# Choosing a mode converter

A silicon wire 220 nm high, buried in oxide, can turn light from the mode TE$_1$ into TM$_0$ because its leaning walls couple the two. One converter keeps the width at which the modes have matching indices. The other widens steadily through that width. The curves come from a lossless two-mode model at a wavelength of 1550 nm, with a rough, illustrative wall angle.

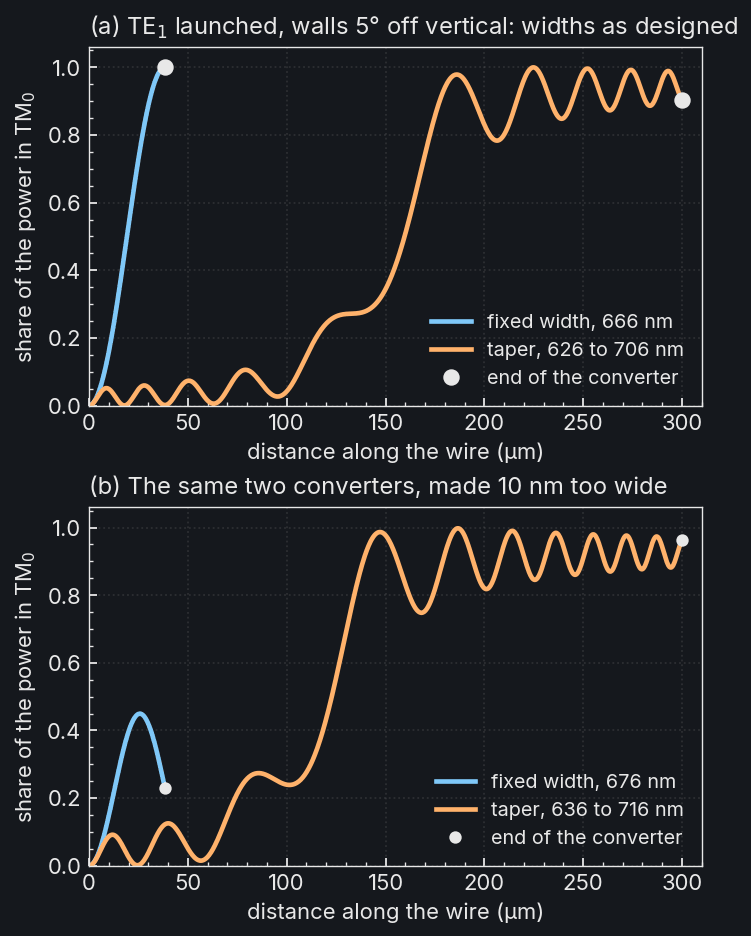

## Exercise

For a fixed-width converter with width error $d$, the share of power in TM$_0$ after a distance $z$ is

$$P=\frac{1}{u^2}\sin^2\!\left(\frac{\pi u z}{2L}\right),\qquad u^2=1+\left(\frac{d}{d_0}\right)^2 .$$

Here $L$ is the converter's designed length and $d_0$ is a constant width.

1. The wire has come out 10 nm too wide. Could a different length bring the fixed-width converter to 85% conversion?
2. Find $d_0$, then the output at $z=L$ for a 2 nm error.
3. How far along the wire should a 10 nm error move the taper's matching point? Test your answer on the curves.
4. Both chips below need at least 85% in TM$_0$. Choose a converter for each.
   - **Chip A:** 60 µm of room, widths held within 2 nm of the matching width.
   - **Chip B:** 400 µm of room, two batches, one as designed and one 10 nm too wide.

## Solution

**1.** No. The blue curve in (b) turns over before the converter ends. Its maximum, about 0.45, is the ceiling $1/u^2$, which no choice of length can raise. Stopping at the peak would help, but not nearly enough.

**2.** The ceiling gives $u^2=1/0.45=2.22$, so $(10\ \text{nm}/d_0)^2=1.22$ and $d_0\approx9.1$ nm. For a 2 nm error, the added term is 25 times smaller:

$$u^2=1+\frac{1.22}{25}=1.049,\qquad u=1.024,$$

$$P=\frac{\sin^2(92.2^\circ)}{1.049}\approx0.95 .$$

**3.** The taper widens by 80 nm over 300 µm. An extra 10 nm therefore brings the matching width earlier by

$$10\times\frac{300}{80}\approx38\ \text{µm}.$$

Compare the first orange peak above 0.9 in each panel: it moves left by about this distance. The error relocates the conversion instead of removing it.

**4.** Chip A takes the fixed width: it fits, and even the worst allowed error leaves 95%. Chip B takes the taper: the white dots ending the orange curves clear 0.85 in both panels, while the blue one in (b) falls far short.

Chip A needs one precaution. The calculated matching width is itself uncertain by about 5 nm, and an error that large would cut the output to about 0.73. Test wires of several widths should therefore come first.